# How are $z$, $\alpha$, $\beta$ and the ELF related, and what do they say midway between two graphite layers?

## Question

Meta-GGA functionals use the kinetic energy density through dimensionless ratios called $z$, $\alpha$ and $\beta$, and the electron localization function (ELF) is built from the same ingredients. Are these four independent pieces of information?

What confuses me is a point midway between two graphite layers where the density gradient vanishes. There $z=0$, which is also its value in the uniform electron gas. Does a meta-GGA therefore treat that point as a uniform gas? Is there a model small enough that I can work out all four quantities by hand?

## Answer

At a given point all four are fixed by two numbers, the squared reduced gradient $p$ and $\alpha$. Where the gradient vanishes, $z$ is zero for every positive $\alpha$, so $z=0$ does not identify a uniform gas. I will derive the general relations first, then solve a model with two sheets and two orbitals and compare the two.

### Definitions

Formulas are in Hartree atomic units. The system is spin-unpolarized, with real orbitals $\phi_i$ whose occupations $0\le f_i\le 2$ are shared equally between the spins. At a point with density $n>0$, define

$$n=\sum_i f_i\phi_i^2,\qquad \tau=\frac12\sum_i f_i|\nabla\phi_i|^2,\qquad \tau_W=\frac{|\nabla n|^2}{8n}.$$

Here $\tau$ is the kinetic energy density and $\tau_W$ its von Weizsäcker form. With the local Fermi wave number $k_F=(3\pi^2n)^{1/3}$, define also

$$\tau_{\rm unif}=\frac{3}{10}k_F^2\,n=\frac{3}{10}(3\pi^2)^{2/3}n^{5/3},\qquad p=s^2=\frac{|\nabla n|^2}{4k_F^2n^2}.$$

The four indicators are

$$z=\frac{\tau_W}{\tau},\qquad \alpha=\frac{\tau-\tau_W}{\tau_{\rm unif}},\qquad \beta=\frac{\tau-\tau_W}{\tau+\tau_{\rm unif}},\qquad \mathrm{ELF}=\frac{\tau_{\rm unif}^2}{\tau_{\rm unif}^2+(\tau-\tau_W)^2},$$

where $z$ requires $\tau>0$.

### The general relations

The definition of $p$ gives $|\nabla n|^2=4k_F^2n^2p$, so $\tau_W=\tfrac12k_F^2np$. Dividing by $\tau_{\rm unif}$ and then using the definition of $\alpha$,

$$\frac{\tau_W}{\tau_{\rm unif}}=\frac{5p}{3},\qquad \frac{\tau}{\tau_{\rm unif}}=\alpha+\frac{5p}{3}.$$

Insert these two ratios in the definitions:

$$\boxed{\;z=\frac{5p}{5p+3\alpha},\qquad \beta=\frac{\alpha}{1+\alpha+5p/3},\qquad \mathrm{ELF}=\frac{1}{1+\alpha^2}\;}\tag{1}$$

For $\alpha>0$ you can eliminate $p$. Since $1-z=\alpha/(\alpha+5p/3)$,

$$\frac1\beta=\frac1\alpha+\frac1{1-z}.\tag{2}$$

In the uniform gas the gradient vanishes, and the mean of $k^2/2$ over the Fermi sphere is $\tfrac{3}{10}k_F^2$. Thus $p=0$ and $\tau=\tau_{\rm unif}$, which gives $\alpha=1$, $z=0$ and $\beta=\mathrm{ELF}=1/2$.

The sign of $\alpha$ follows from Lagrange's identity. With $\nabla n=2\sum_if_i\phi_i\nabla\phi_i$, it reads

$$\tau-\tau_W=\frac{1}{2n}\sum_{i<j}f_if_j\,\left|\phi_i\nabla\phi_j-\phi_j\nabla\phi_i\right|^2\ \ge 0.\tag{3}$$

Hence $\alpha\ge0$, and (1) gives $0\le z\le1$, $0\le\beta<1$ and $0<\mathrm{ELF}\le1$. For a single orbital the sum in (3) is empty and $\alpha=0$. A model with nonzero $\alpha$ therefore needs at least two orbitals.

### Two sheets, two orbitals

Place two sheets at $x=\pm d/2$, each periodic with a cell of area $A$. Assume one basis function per sheet, constant in the plane and normalized over one cell:

$$\chi_L=\sqrt{\frac{\kappa}{A}}\;e^{-\kappa|x+d/2|},\qquad \chi_R=\sqrt{\frac{\kappa}{A}}\;e^{-\kappa|x-d/2|}.$$

Each is the bound state of an isolated attractive delta-function sheet with binding energy $\kappa^2/2$. In their overlap integral the gap contributes $\kappa d\,e^{-\kappa d}$ and each outer region contributes $\tfrac12e^{-\kappa d}$, so

$$S=(1+\kappa d)\,e^{-\kappa d}.$$

Within this basis, a Hamiltonian symmetric under $x\to-x$ has the even and odd combinations as orthonormal eigenfunctions:

$$\phi_\pm=\frac{\chi_R\pm\chi_L}{\sqrt{2(1\pm S)}}.$$

Put 2 electrons in $\phi_+$ and $2w$ electrons in $\phi_-$, with $0\le w\le1$. At $w=0$ the sheets share one bonding pair. At $w=1$ both orbitals are full, and the model describes two closed shells facing each other.

From here on take $|x|<d/2$ and write $u=\kappa x$. In the gap $\chi_R=Ne^{u}$ and $\chi_L=Ne^{-u}$, with $N^2=(\kappa/A)e^{-\kappa d}$. Therefore

$$\phi_+=N\sqrt{\frac{2}{1+S}}\,\cosh u,\qquad \phi_-=N\sqrt{\frac{2}{1-S}}\,\sinh u.$$

Introduce the midpoint density $n_0$ and the relative weight $q$ of the odd orbital,

$$n_0=\frac{4\kappa\,e^{-\kappa d}}{A(1+S)},\qquad q=w\,\frac{1+S}{1-S},$$

and three functions of position,

$$D=\cosh^2u+q\sinh^2u,\qquad K=\sinh^2u+q\cosh^2u,\qquad G=\tfrac14(1+q)^2\sinh^2 2u.$$

Squaring the orbitals gives $n=n_0D$, whose derivative satisfies $(dn/dx)^2=4\kappa^2n_0^2G$. Squaring the derivatives of the orbitals gives $\tau$. The results are

$$\tau=\frac{\kappa^2n_0}{2}\,K,\qquad \tau_W=\frac{\kappa^2n_0}{2}\,\frac{G}{D}.$$

Multiplying out, $DK-G=q(\cosh^2u-\sinh^2u)^2=q$, so

$$\tau-\tau_W=\frac{\kappa^2n_0}{2}\,\frac{q}{D}.\tag{4}$$

This is (3) with a single pair of orbitals, whose Wronskian is the constant $\phi_+\phi_-'-\phi_-\phi_+'=2\kappa N^2/\sqrt{1-S^2}$.

The remaining ingredient is

$$\tau_{\rm unif}=\frac{\kappa^2n_0}{2}\,\frac{D^{5/3}}{\Lambda},\qquad \Lambda=\frac{5\kappa^2}{3(3\pi^2n_0)^{2/3}}.$$

### The indicators in closed form

Now form each ratio from its definition, without using (1). The common factor $\kappa^2n_0/2$ cancels, and $DK=G+q$ removes $K$:

$$p=\frac{3\Lambda G}{5D^{8/3}},\qquad \alpha=\frac{\Lambda q}{D^{8/3}},\tag{5}$$

$$z=\frac{G}{G+q},\qquad \beta=\frac{\Lambda q}{D^{8/3}+\Lambda(G+q)},\qquad \mathrm{ELF}=\frac{D^{16/3}}{D^{16/3}+\Lambda^2q^2}.\tag{6}$$

To compare with the general statement, note that (5) gives

$$\alpha+\frac{5p}{3}=\frac{\Lambda(G+q)}{D^{8/3}}.$$

Dividing $5p/3$ by this sum returns $G/(G+q)$. Dividing $\alpha$ by one plus this sum returns the $\beta$ of (6), and $1/(1+\alpha^2)$ returns the ELF of (6). The model thus reproduces (1) throughout the gap, for any spacing and occupation, wherever $\tau>0$.

### Numbers for the graphite spacing

I use three compiled values for graphite: the lattice constants $a=$ 2.461 Å (Wikipedia) and $c=$ 6.7076 Å (AB stacking, Lebedeva 2016), and the work function $W=$ 4.7 eV (Tran 2019). The geometry is then $d=c/2=$ 3.35 Å and $A=\sqrt3\,a^2/2=$ 5.25 Å².

Two further choices are assumptions of the model. The binding energy of an isolated sheet is set equal to $W$, so that in ordinary units $\kappa=\sqrt{2m_eW}/\hbar=$ 1.11 Å⁻¹. Each sheet is assumed to hold two electrons per cell, so $w=$ 1. The numbers below rest on these assumptions and on the form of $\chi_{L,R}$, and they are the model's values rather than graphite's.

The constants come out as $S=$ 0.114, $q=$ 1.26, $\Lambda=$ 3.09 and $n_0=$ 0.0183 Å⁻³. Equations (5) and (6) then give the following values, where the third row is the point at which $\alpha=1$.

| $x$ (Å) | $n/n_0$ | $p$ | $\alpha$ | $z$ | $\beta$ | ELF |
|---|---|---|---|---|---|---|
| 0 | 1 | 0 | 3.88 | 0 | 0.795 | 0.0622 |
| 0.25 | 1.18 | 0.520 | 2.51 | 0.257 | 0.573 | 0.137 |
| 0.467 | 1.66 | 0.925 | 1 | 0.606 | 0.282 | 1/2 |
| 0.75 | 2.96 | 0.848 | 0.214 | 0.868 | 0.0816 | 0.956 |
| 1.0 | 5.14 | 0.624 | 0.0495 | 0.955 | 0.0237 | 0.998 |
| uniform gas | | 0 | 1 | 0 | 1/2 | 1/2 |

As a numerical comparison, take $p$ and $\alpha$ from the second row and put them in (1). You get $z=$ 0.257 and $\beta=$ 0.573, as in the table. In (2), the left side is 1.74 and the two terms on the right are 0.399 and 1.35.

Both $D$ and $G$ increase with $|x|$. On moving from the midpoint toward either sheet, $\alpha$ and $\beta$ therefore fall while $z$ and the ELF rise. All four move toward the single-orbital values $\alpha=\beta=0$ and $z=\mathrm{ELF}=1$.

The plot below follows the four indicators from the midpoint toward one sheet for $w=$ 1 and $d=$ 3.35 Å, with $\alpha$ divided by its midpoint value $\alpha_0=$ 3.88. The uniform-gas values are reached at different places: $z=0$ holds only at the midpoint, while $\alpha=1$ and $\mathrm{ELF}=1/2$ hold at the vertical line, $x=$ 0.467 Å, where $\beta$ has already fallen below 1/2. Beyond about 1.0 Å all four curves lie close to their single-orbital values.

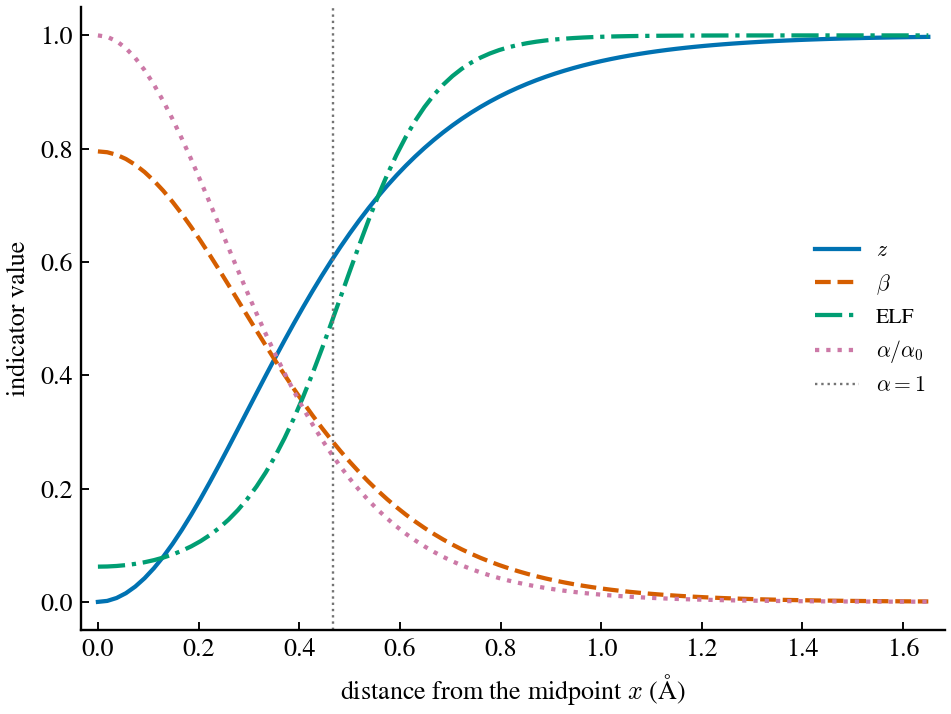

### What happens at the midpoint

At $x=0$ we have $D=1$ and $G=0$. For $w>0$ this gives

$$p=0,\qquad z=0,\qquad \alpha_0=\Lambda q,\qquad \beta_0=\frac{\alpha_0}{1+\alpha_0},\qquad \mathrm{ELF}_0=\frac{(1-\beta_0)^2}{(1-\beta_0)^2+\beta_0^2}.$$

Here $\alpha$, $\beta$ and the ELF determine one another, while $z$ is independent of all three.

The two orbitals play separate parts at this point. The even orbital has zero slope, so it supplies the density and adds nothing to $\tau$. The odd orbital has a node, so it supplies $\tau$ and adds nothing to the density. Changing $w$ therefore changes $\tau$ at fixed $n=n_0$ and $\nabla n=0$. Since $\alpha_0$ is proportional to $w$, it equals 1 at the occupation

$$w_*=\frac{1-S}{\Lambda(1+S)}.$$

| Occupation | $w$ | $\alpha_0$ | $z$ | $\beta_0$ | $\mathrm{ELF}_0$ |
|---|---|---|---|---|---|
| one bonding pair | 0 | 0 | undefined | 0 | 1 |
| odd orbital partly filled | 0.257 | 1 | 0 | 1/2 | 1/2 |
| two closed shells | 1 | 3.88 | 0 | 0.795 | 0.0622 |

In the first row $\tau=\tau_W=0$ at the midpoint. The formula $z=G/(G+q)$ shows that the two limits do not commute there: taking $w\to0$ first gives $z=1$, and taking $x\to0$ first gives $z=0$. The expressions for $\alpha$, $\beta$ and the ELF are continuous at the same point, because their denominators stay positive.

An energy density that is a function of $n$ and $\nabla n$, as in a GGA, has the same midpoint value in all three rows. A function of $n$, $p$ and $z$ has the same value in the last two. The indicators $\alpha$ and $\beta$ distinguish all three rows.

At $w=w_*$ the midpoint values of $n$, $\nabla n$ and $\tau$ all equal those of a uniform gas of density $n_0$. A meta-GGA built on these three variables then assigns that point its uniform-gas energy density, although the density has the nonzero curvature $2\kappa^2n_0(1+q)$. For the closed shells, $\tau$ is 3.88 times the uniform-gas value, so the meta-GGA receives a different input despite $z=0$.

### An ELF of 1/2 does not identify a uniform gas either

Return to $w=1$. Since $D=1+(1+q)\sinh^2u$, equation (5) gives $\alpha=1$ where

$$\sinh^2u=\frac{\alpha_0^{3/8}-1}{1+q}.$$

This is at $|x|=$ 0.467 Å, inside the gap. The ELF is 1/2 there, as in the uniform gas, but $z=$ 0.606, and (2) gives $\beta=(1-z)/(2-z)=$ 0.282. Two points with the same $\alpha$ can thus have different $\beta$, so $\beta$ is not a function of $\alpha$ alone. By (1), the ELF is such a function.

### Pulling the sheets apart

Written out for $w=1$, the midpoint value is

$$\alpha_0=\frac53\left(\frac{\kappa^2A}{12\pi^2}\right)^{2/3}\frac{(1+S)^{5/3}}{1-S}\;e^{2\kappa d/3}.$$

Let $d\to\infty$ at fixed $\kappa$, $A$ and $x$. Then $S\to0$ and $q\to1$, while $\Lambda$ and $\alpha$ grow as $e^{2\kappa d/3}$. The growth arises because $\tau-\tau_W$ in (4) scales as $n_0$, whereas $\tau_{\rm unif}$ scales as $n_0^{5/3}$. Equation (6) becomes

$$z\to\tanh^2(2\kappa x),\qquad \beta\to\frac{1}{\cosh^2(2\kappa x)},\qquad \mathrm{ELF}\to0.$$

In this limit $\alpha$ diverges and the ELF vanishes at every fixed $x$, while $z$ and $\beta$ keep finite profiles whose width is set by $1/\kappa$. These profiles add up to $\beta+z=1$, which is the general relation (2) with $1/\alpha\to0$.